# Klein's inequality and the positivity of relative entropy

## Conventions and statement

All Hilbert spaces have finite dimension. A function of a Hermitian operator $A=\sum_i a_i|u_i\rangle\langle u_i|$ is defined by $g(A)=\sum_i g(a_i)|u_i\rangle\langle u_i|$. A state is a positive semidefinite operator of unit trace, so its eigenvalues lie in $[0,1]$. Its support is the span of the eigenvectors with nonzero eigenvalue, and it has full rank if the support is the whole space. Logarithms are natural, $0\ln 0=0$, $k$ is Boltzmann's constant and $h$ is Planck's constant. The von Neumann entropy $S(\rho)=-\operatorname{Tr}\rho\ln\rho$ is a pure number, and the thermodynamic entropy is $kS$.

If the support of a state $\rho$ lies within that of a state $\sigma$, the relative entropy is

$$D(\rho\|\sigma)=\operatorname{Tr}\rho\,(\ln\rho-\ln\sigma),\tag{1}$$

with $\ln\sigma$ taken on the support of $\sigma$. Otherwise $D(\rho\|\sigma)=+\infty$.

**Theorem 1 (Klein's inequality).** Let $f$ be convex and differentiable on an open interval that contains the eigenvalues of the Hermitian operators $A$ and $B$. Then

$$\operatorname{Tr}\left[f(A)-f(B)-(A-B)f'(B)\right]\ge 0.\tag{2}$$

If $f$ is strictly convex, equality holds if and only if $A=B$.

**Theorem 2 (positivity of relative entropy).** For any two states,

$$D(\rho\|\sigma)\ge\tfrac12\operatorname{Tr}(\rho-\sigma)^2\ge0,\tag{3}$$

and $D(\rho\|\sigma)=0$ if and only if $\rho=\sigma$.

**Theorem 3 (excess free energy).** For a Hamiltonian $H$ and a temperature $T>0$, define the mean energy $E(\rho)=\operatorname{Tr}\rho H$, the free energy $F(\rho)=E(\rho)-kTS(\rho)$, and the Gibbs state $\gamma=e^{-H/kT}/Z$ with $Z=\operatorname{Tr}e^{-H/kT}$. Then every state obeys

$$F(\rho)-F(\gamma)=kT\,D(\rho\|\gamma),\tag{4}$$

and $\gamma$ is the unique state of least free energy.

## Problem 1. Traces of two operators that need not commute

Let $A=\sum_i a_i|u_i\rangle\langle u_i|$ and $B=\sum_j b_j|v_j\rangle\langle v_j|$, with orthonormal eigenbases, and put $w_{ij}=|\langle u_i|v_j\rangle|^2$. Show that each row and each column of the nonnegative matrix $w$ sums to 1, and that for any functions $g_1$ and $g_2$ defined on the eigenvalues

$$\operatorname{Tr}\left[g_1(A)\,g_2(B)\right]=\sum_{i,j}w_{ij}\,g_1(a_i)\,g_2(b_j).\tag{5}$$

Express $\operatorname{Tr}(A-B)^2$ in the same way.

**Solution.** Completeness of the basis $v_j$ gives

$$\sum_j w_{ij}=\sum_j\langle u_i|v_j\rangle\langle v_j|u_i\rangle=\langle u_i|u_i\rangle=1,$$

and completeness of the basis $u_i$ gives $\sum_i w_{ij}=1$. The product of the two spectral decompositions is

$$g_1(A)\,g_2(B)=\sum_{i,j}g_1(a_i)\,g_2(b_j)\,|u_i\rangle\langle u_i|v_j\rangle\langle v_j|.$$

The operator $|u_i\rangle\langle u_i|v_j\rangle\langle v_j|$ has trace $w_{ij}$, which proves (5). With $g_1=1$ or $g_2=1$, the trace of a function of either operator alone becomes a sum with the same weights.

Since $\operatorname{Tr}AB=\operatorname{Tr}BA$, the trace of $(A-B)^2$ is $\operatorname{Tr}A^2-2\operatorname{Tr}AB+\operatorname{Tr}B^2$. Applying (5) to each term gives

$$\operatorname{Tr}(A-B)^2=\sum_{i,j}w_{ij}\,(a_i-b_j)^2.\tag{6}$$

The left side is the sum of the squared eigenvalues of the Hermitian operator $A-B$, so it vanishes if and only if $A=B$.

## Problem 2. Proof of Klein's inequality

For a convex differentiable function $f$, define its height above the tangent at $b$,

$$\Delta(a,b)=f(a)-f(b)-(a-b)f'(b).$$

Show that $\Delta\ge0$, and that $\Delta>0$ for $a\ne b$ if $f$ is strictly convex. Deduce Theorem 1.

**Solution.** For $0<\lambda\le1$, convexity means $f(b+\lambda(a-b))\le f(b)+\lambda[f(a)-f(b)]$, that is,

$$\frac{f(b+\lambda(a-b))-f(b)}{\lambda}\le f(a)-f(b).$$

As $\lambda\to0$ the left side tends to $(a-b)f'(b)$, so $\Delta(a,b)\ge0$.

Suppose that $\Delta(a,b)=0$ for some $a\ne b$, and let $m=(a+b)/2$. The inequality $\Delta(m,b)\ge0$ then reads

$$f(m)\ge f(b)+\tfrac12(a-b)f'(b)=\tfrac12\left[f(a)+f(b)\right].$$

Strict convexity requires $f(m)<\tfrac12[f(a)+f(b)]$, so a strictly convex function has $\Delta(a,b)>0$ whenever $a\ne b$.

The operator in (2) consists of the four terms $f(A)$, $-f(B)$, $-Af'(B)$ and $Bf'(B)$, each of the form treated in (5). Adding their traces gives

$$\operatorname{Tr}\left[f(A)-f(B)-(A-B)f'(B)\right]=\sum_{i,j}w_{ij}\,\Delta(a_i,b_j).\tag{7}$$

Every term on the right is nonnegative, which proves (2).

If the sum is zero, every term is zero. For strictly convex $f$, each pair $(i,j)$ then has $w_{ij}=0$ or $a_i=b_j$. The sum in (6) therefore vanishes, and $A=B$. Conversely, $A=B$ makes the operator in (2) zero.

## Problem 3. Proof of the positivity of relative entropy

(a) Use Theorem 1 to show that $D(\rho\|\sigma)\ge0$ for states of full rank.

(b) Prove Theorem 2 for states of any rank.

**Solution.** (a) Take $f(y)=y\ln y$ for $y>0$. It has $f'(y)=\ln y+1$ and $f''(y)=1/y>0$, so it is strictly convex. With $A=\rho$ and $B=\sigma$, the left side of (2) is

$$\operatorname{Tr}\left[\rho\ln\rho-\sigma\ln\sigma-(\rho-\sigma)(\ln\sigma+1)\right]=D(\rho\|\sigma)-\operatorname{Tr}\rho+\operatorname{Tr}\sigma.$$

Both states have unit trace, so the last two terms cancel. Hence $D\ge0$, with equality if and only if $\rho=\sigma$.

(b) For this $f$ and for $0<a,b\le1$,

$$\Delta(a,b)=a\ln a-a\ln b-a+b=\int_b^a\frac{a-y}{y}\,dy.$$

For either order of $a$ and $b$, this is the integral of $|a-y|/y$ over the interval between them, taken in the increasing direction. On that interval $1/y\ge1$, so

$$\Delta(a,b)\ge\tfrac12(a-b)^2.\tag{8}$$

At $a=0$ the convention $0\ln0=0$ gives $\Delta(0,b)=b\ge b^2/2$, so (8) holds there too.

If the support of $\rho$ does not lie within that of $\sigma$, then $D=+\infty$ and $\rho\ne\sigma$, in agreement with the theorem. Otherwise let $a_i$ and $b_j$ be the eigenvalues of $\rho$ and $\sigma$. An eigenvector $v_j$ with $b_j=0$ is orthogonal to the support of $\rho$, so

$$0=\langle v_j|\rho|v_j\rangle=\sum_i w_{ij}a_i.$$

Each pair with $b_j=0$ thus has $w_{ij}=0$ or $a_i=0$. Such pairs contribute nothing to $\sum w_{ij}a_i\ln a_i$, to $\sum w_{ij}(a_i-b_j)=0$, or to the sum in (6). By definition (1) they are also absent from $\operatorname{Tr}\rho\ln\sigma$. Therefore

$$D(\rho\|\sigma)=\sum_{i,\;j:\,b_j>0}w_{ij}\,\Delta(a_i,b_j)\ge\tfrac12\sum_{i,j}w_{ij}(a_i-b_j)^2=\tfrac12\operatorname{Tr}(\rho-\sigma)^2.$$

This is (3). If $D=0$, the right side vanishes and $\rho=\sigma$ by Problem 1. If $\rho=\sigma$, then (1) gives $D=0$.

## Problem 4. The Gibbs state

Prove Theorem 3. Show also that $\gamma$ has greater entropy than any other state of the same mean energy.

**Solution.** All eigenvalues of $\gamma$ are positive, so $D(\rho\|\gamma)$ is finite for every $\rho$. Inserting $\ln\gamma=-H/kT-\ln Z$ into (1) and multiplying by $kT$ gives

$$kT\,D(\rho\|\gamma)=-kTS(\rho)+E(\rho)+kT\ln Z=F(\rho)+kT\ln Z.$$

For $\rho=\gamma$ the left side is zero, so $F(\gamma)=-kT\ln Z$, and (4) follows. By Theorem 2, $F(\rho)>F(\gamma)$ for every $\rho\ne\gamma$.

If $E(\rho)=E(\gamma)$, the energies cancel in (4) and leave $S(\gamma)-S(\rho)=D(\rho\|\gamma)$. This is positive unless $\rho=\gamma$.

## Problem 5. Composite systems

Let $\Omega$ be a state of two subsystems with reduced states $\rho_1$ and $\rho_2$, and let $\sigma_1$ and $\sigma_2$ have full rank. Show that

$$D(\Omega\|\sigma_1\otimes\sigma_2)=D(\rho_1\|\sigma_1)+D(\rho_2\|\sigma_2)+C,\tag{9}$$

where $C=S(\rho_1)+S(\rho_2)-S(\Omega)$. Show that $C=0$ for a product state, and that $C>0$ for any other state whose reduced states have full rank.

**Solution.** The eigenvalues of a tensor product are products of the eigenvalues of its factors, so

$$\ln(\sigma_1\otimes\sigma_2)=\ln\sigma_1\otimes 1+1\otimes\ln\sigma_2.$$

The mean of an operator that acts on one subsystem is its mean in the reduced state. Hence

$$D(\Omega\|\sigma_1\otimes\sigma_2)=-S(\Omega)-\operatorname{Tr}\rho_1\ln\sigma_1-\operatorname{Tr}\rho_2\ln\sigma_2.$$

Adding and subtracting $S(\rho_1)+S(\rho_2)$ gives (9).

For $\Omega=\rho_1\otimes\rho_2$ the eigenvalues multiply, the entropies add, and $C=0$. If the reduced states have full rank, the choice $\sigma_1=\rho_1$, $\sigma_2=\rho_2$ in (9) gives $C=D(\Omega\|\rho_1\otimes\rho_2)$. By Theorem 2 this is positive unless $\Omega$ is the product state. The same steps hold for any number of subsystems, with $C=\sum_m S(\rho_m)-S(\Omega)$.

## Problem 6. A bound on work

A system with Hamiltonian $H$ starts in the state $\rho$. A bath with Hamiltonian $H_b$ starts in its Gibbs state $\gamma_b$ at temperature $T$, and the joint state is $\Omega=\rho\otimes\gamma_b$. An external drive couples the two and produces a unitary evolution to $\Omega'=U\Omega U^\dagger$. The drive is cyclic: the total Hamiltonian is $H_{\rm tot}=H\otimes1+1\otimes H_b$ at the start and at the end. The work delivered to the drive is defined as $W=\operatorname{Tr}[H_{\rm tot}(\Omega-\Omega')]$. Show that

$$W\le kT\,D(\rho\|\gamma).\tag{10}$$

**Solution.** The two terms of $H_{\rm tot}$ commute, so its Gibbs state is $\Gamma=\gamma\otimes\gamma_b$. A unitary transformation preserves eigenvalues, so $S(\Omega')=S(\Omega)$. The loss of total energy therefore equals the loss of total free energy, and (4) applied to the whole gives

$$W=kT\left[D(\Omega\|\Gamma)-D(\Omega'\|\Gamma)\right].$$

By (9), the first term in the bracket is $D(\rho\|\gamma)+D(\gamma_b\|\gamma_b)=D(\rho\|\gamma)$. The second relative entropy is nonnegative by Theorem 2, which proves (10).

For $\rho=\gamma$ the bound is $W\le0$. Taking a one-dimensional bath shows that no cyclic drive extracts work from an isolated system in a Gibbs state of positive temperature.

## Problem 7. A spin 1/2

Let $\boldsymbol\tau=(\tau_x,\tau_y,\tau_z)$ be the Pauli matrices, and write

$$\rho=\tfrac12(1+\mathbf r\cdot\boldsymbol\tau),\qquad\sigma=\tfrac12(1+\mathbf s\cdot\boldsymbol\tau).$$

The Bloch vectors have lengths $0\le r\le1$ and $0<s<1$ and enclose the angle $\theta$.

(a) Find $D(\rho\|\sigma)$, its lower bound (3), and its expansion for short Bloch vectors.

(b) Specialise to the Gibbs state of $H=-\tfrac12h\nu\,\tau_z$ with $\nu>0$, so that the lower level has $\tau_z=+1$.

**Solution.** (a) The eigenvalues of $\rho$ are $(1\pm r)/2$, so $S(\rho)=\ln2-\varphi(r)$ with

$$\varphi(r)=\tfrac12\left[(1+r)\ln(1+r)+(1-r)\ln(1-r)\right].$$

For $r<1$ the derivative is $\varphi'(r)=\operatorname{artanh}r$.

The state $\sigma$ has eigenvalues $(1\pm s)/2$ and projectors $\tfrac12(1\pm\hat{\mathbf s}\cdot\boldsymbol\tau)$, where $\hat{\mathbf s}=\mathbf s/s$. Its logarithm is

$$\ln\sigma=\tfrac12\ln(1-s^2)-\ln2+(\operatorname{artanh}s)\,\hat{\mathbf s}\cdot\boldsymbol\tau.$$

Since $\operatorname{Tr}\rho\,\boldsymbol\tau=\mathbf r$, definition (1) becomes

$$D(\rho\|\sigma)=\varphi(r)-\tfrac12\ln(1-s^2)-r\cos\theta\,\operatorname{artanh}s.\tag{11}$$

The difference $\rho-\sigma$ has eigenvalues $\pm|\mathbf r-\mathbf s|/2$, so (3) reads

$$D(\rho\|\sigma)\ge\tfrac14|\mathbf r-\mathbf s|^2.\tag{12}$$

To second order in $r$ and $s$, the three terms of (11) are $r^2/2$, $s^2/2$ and $-rs\cos\theta$. Thus

$$D(\rho\|\sigma)=\tfrac12|\mathbf r-\mathbf s|^2+\text{terms of fourth order}.\tag{13}$$

(b) Put $x=h\nu/2kT$. The Gibbs populations are $e^{\pm x}/(2\cosh x)$, so the Bloch vector of $\gamma$ points along $+z$ and has length $p_0=\tanh x$. With $s=p_0$ and $1-p_0^2=1/\cosh^2x$, equation (11) gives

$$D(\rho\|\gamma)=\varphi(r)+\ln\cosh x-x\,r\cos\theta.\tag{14}$$

The excess energy is

$$\Delta E=E(\rho)-E(\gamma)=-\tfrac12h\nu\,(r\cos\theta-p_0).\tag{15}$$

## Problem 8. Free energy of hyperpolarised $^{29}$Si nuclei in silicon

Model the $^{29}$Si nuclei of a silicon crystal as identical, noninteracting spins 1/2 with Larmor frequency $\nu=\kappa B_0$. The coefficient $\kappa=$ 8.5 MHz/T and the number density $n=$ 2.5 × 10²¹ cm$^{-3}$ are assumed parameters, so the results are those of the model. The field is $B_0=$ 3 T, and the lattice is a bath at $T=$ 300 K. The nuclei are hyperpolarised into a product state in which each Bloch vector points along $+z$ and has length $p=$ 0.1.

(a) Find the equilibrium polarisation and the spin temperature.

(b) Find the excess free energy per nucleus and per volume, and separate its energy and entropy parts.

(c) Find $\Delta E$ and $D$ after a pulse that turns each Bloch vector away from $+z$ by $\pi/2$ or by $\pi$. Treat also a $\pi/2$ pulse followed by dephasing, defined as removal of the transverse components of $\mathbf r$.

(d) Bound the work obtainable from the initial state, and identify its source.

**Solution.** (a) The Larmor frequency is 25.5 MHz, and the equilibrium polarisation is $p_0=\tanh x=$ 2.04 × 10⁻⁶. The prepared polarisation exceeds it by the factor $p/p_0=$ 4.90 × 10⁴. The prepared state is itself a Gibbs state of $H$, at the spin temperature $T_s$ defined by $\tanh(h\nu/2kT_s)=p$. Hence $T_s=Tx/\operatorname{artanh}p=$ 0.00610 K.

(b) Equation (14) with $r=p$ and $\theta=0$ gives $D(\rho\|\gamma)=$ 0.00501. This lies above the bound (12), which is $(p-p_0)^2/4=$ 0.00250. By (4), the excess free energy per nucleus is $\Delta F=kTD=$ 0.129 meV.

Relative entropies of product states add, by (9), so the excess per volume is $n\,\Delta F=$ 0.0519 J/cm³. A correlated state with the same single-spin states has $C>0$ and therefore a larger free energy.

The comparison of (14) with the bound (12) extends to any polarisation $r$ along $+z$, and the figure shows both, together with the quadratic form (13), at $B_0=$ 3 T and $T=$ 300 K. At small polarisation, including the prepared value $p=$ 0.1, the relative entropy follows the quadratic form $\tfrac12(r-p_0)^2$ and is about twice the bound. At larger $r$ it rises above the quadratic form and reaches nearly $\ln2$ at full polarisation, where the excess free energy per nucleus is close to $kT\ln2$.

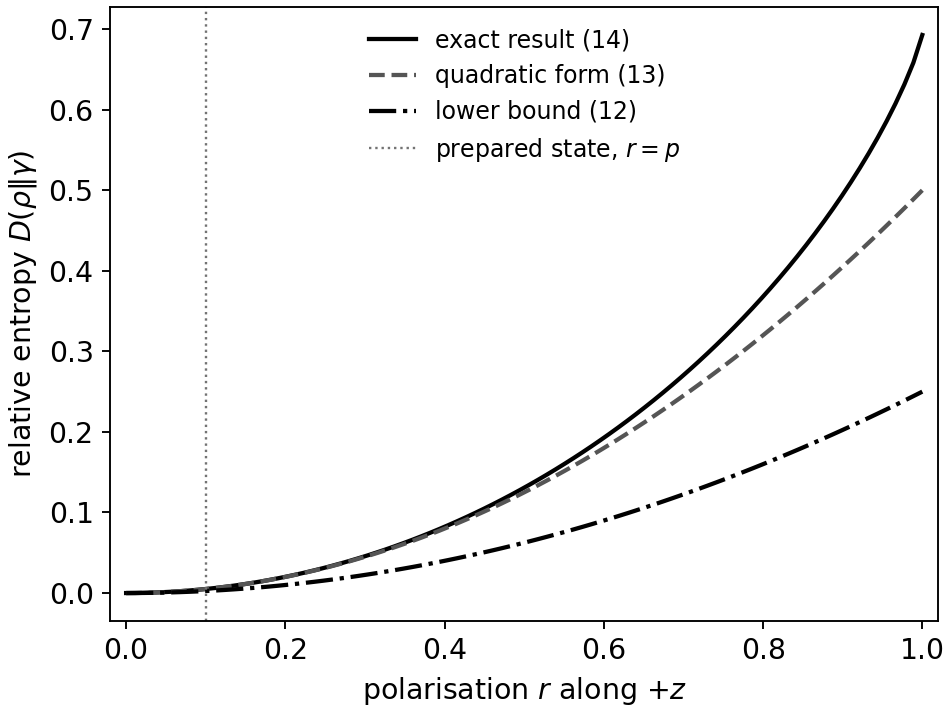

The definition of $F$ separates the excess into

$$\Delta F=\Delta E+kT\left[\varphi(p)-\varphi(p_0)\right].$$

Equation (15) gives $\Delta E=$ −5.27 × 10⁻⁹ eV per nucleus, which is negative because hyperpolarisation adds population to the lower level. The entropy term is positive and outweighs it, with $\Delta F/|\Delta E|=$ 2.46 × 10⁴.

(c) A rotation preserves $r=p$, so by (14) it raises $D$ by $xp(1-\cos\theta)$. Dephasing after the $\pi/2$ pulse leaves $r=0$, for which $D=\ln\cosh x$.

| State | $\Delta E$ per nucleus (eV) | $D(\rho\Vert\gamma)$ |
|---|---|---|
| As prepared | −5.27 × 10⁻⁹ | 0.00500816 |
| After a $\pi/2$ pulse | 1.08 × 10⁻¹³ | 0.00500837 |
| After a $\pi$ pulse | 5.27 × 10⁻⁹ | 0.00500857 |
| After a $\pi/2$ pulse and dephasing | 1.08 × 10⁻¹³ | 2.08 × 10⁻¹² |

The state in the second row does not commute with $\gamma$. It has the same level populations and the same energy as the state in the last row, and its relative entropy is larger by $\varphi(p)$. The free energy $kT\varphi(p)$ is therefore held in the off-diagonal elements of $\rho$ in the energy basis, and dephasing removes it without changing the energy.

(d) For $N$ nuclei, (9) and (10) give $W\le N\,\Delta F$, which is at most 0.0519 J per cubic centimetre of crystal. A cyclic drive acting on the isolated spins delivers no positive work, because their initial state is a Gibbs state at $T_s>0$. If a process involving the lattice delivers $W>0$ and leaves every spin in $\gamma$, the spin energy rises by $N|\Delta E|$. The lattice then supplies the energy $W+N|\Delta E|$, while the spins take up entropy.

## Problem 9. Relaxation of the hyperpolarised nuclei

Let the prepared state of Problem 8 relax with no drive. Assume that the Bloch vector stays along $+z$ with length

$$r(t)=p_0+(p-p_0)\,e^{-t/T_1},$$

with an assumed relaxation time $T_1=$ 1000 s. The lattice is held at $T$, and its entropy changes by the heat it receives divided by $T$. Find the rate of entropy production, the total entropy produced, and the time at which half of the excess free energy is gone.

**Solution.** The Hamiltonian is constant, so the lattice receives heat at the rate $-dE/dt$ per nucleus. By (4), the entropy $\Sigma$ produced per nucleus in spins and lattice together grows at the rate

$$\frac{d\Sigma}{dt}=k\frac{dS}{dt}-\frac1T\frac{dE}{dt}=-\frac1T\frac{dF}{dt}=-k\frac{dD}{dt}.$$

Equation (14) at $\theta=0$ gives $dD/dr=\operatorname{artanh}r-\operatorname{artanh}p_0$, and the relaxation law gives $dr/dt=-(r-p_0)/T_1$. Hence

$$\frac{d\Sigma}{dt}=\frac{k}{T_1}\,(r-p_0)\left(\operatorname{artanh}r-\operatorname{artanh}p_0\right)\ge0,$$

since artanh is an increasing function and the two factors share their sign.

The relative entropy tends to zero as $t\to\infty$, so the total is $\Sigma=kD(\rho\|\gamma)$, evaluated in the initial state and independent of $T_1$. Per volume it is $n\Sigma=$ 1.73 × 10⁻⁴ J/(K cm³). The product $T\Sigma=\Delta F$ equals the bound on work per nucleus, so free relaxation dissipates the whole excess free energy.

Solving $D(t)=D(0)/2$ numerically with (14) gives $t=$ 346.2 s. The quadratic form (13) decays as $e^{-2t/T_1}$ and gives $\tfrac12T_1\ln2=$ 346.6 s, which agrees with this to within one percent. The excess polarisation $r-p_0$ halves at $T_1\ln2=$ 693.1 s, so the model nuclei lose half of their excess free energy in about half the time in which they lose half of their excess polarisation.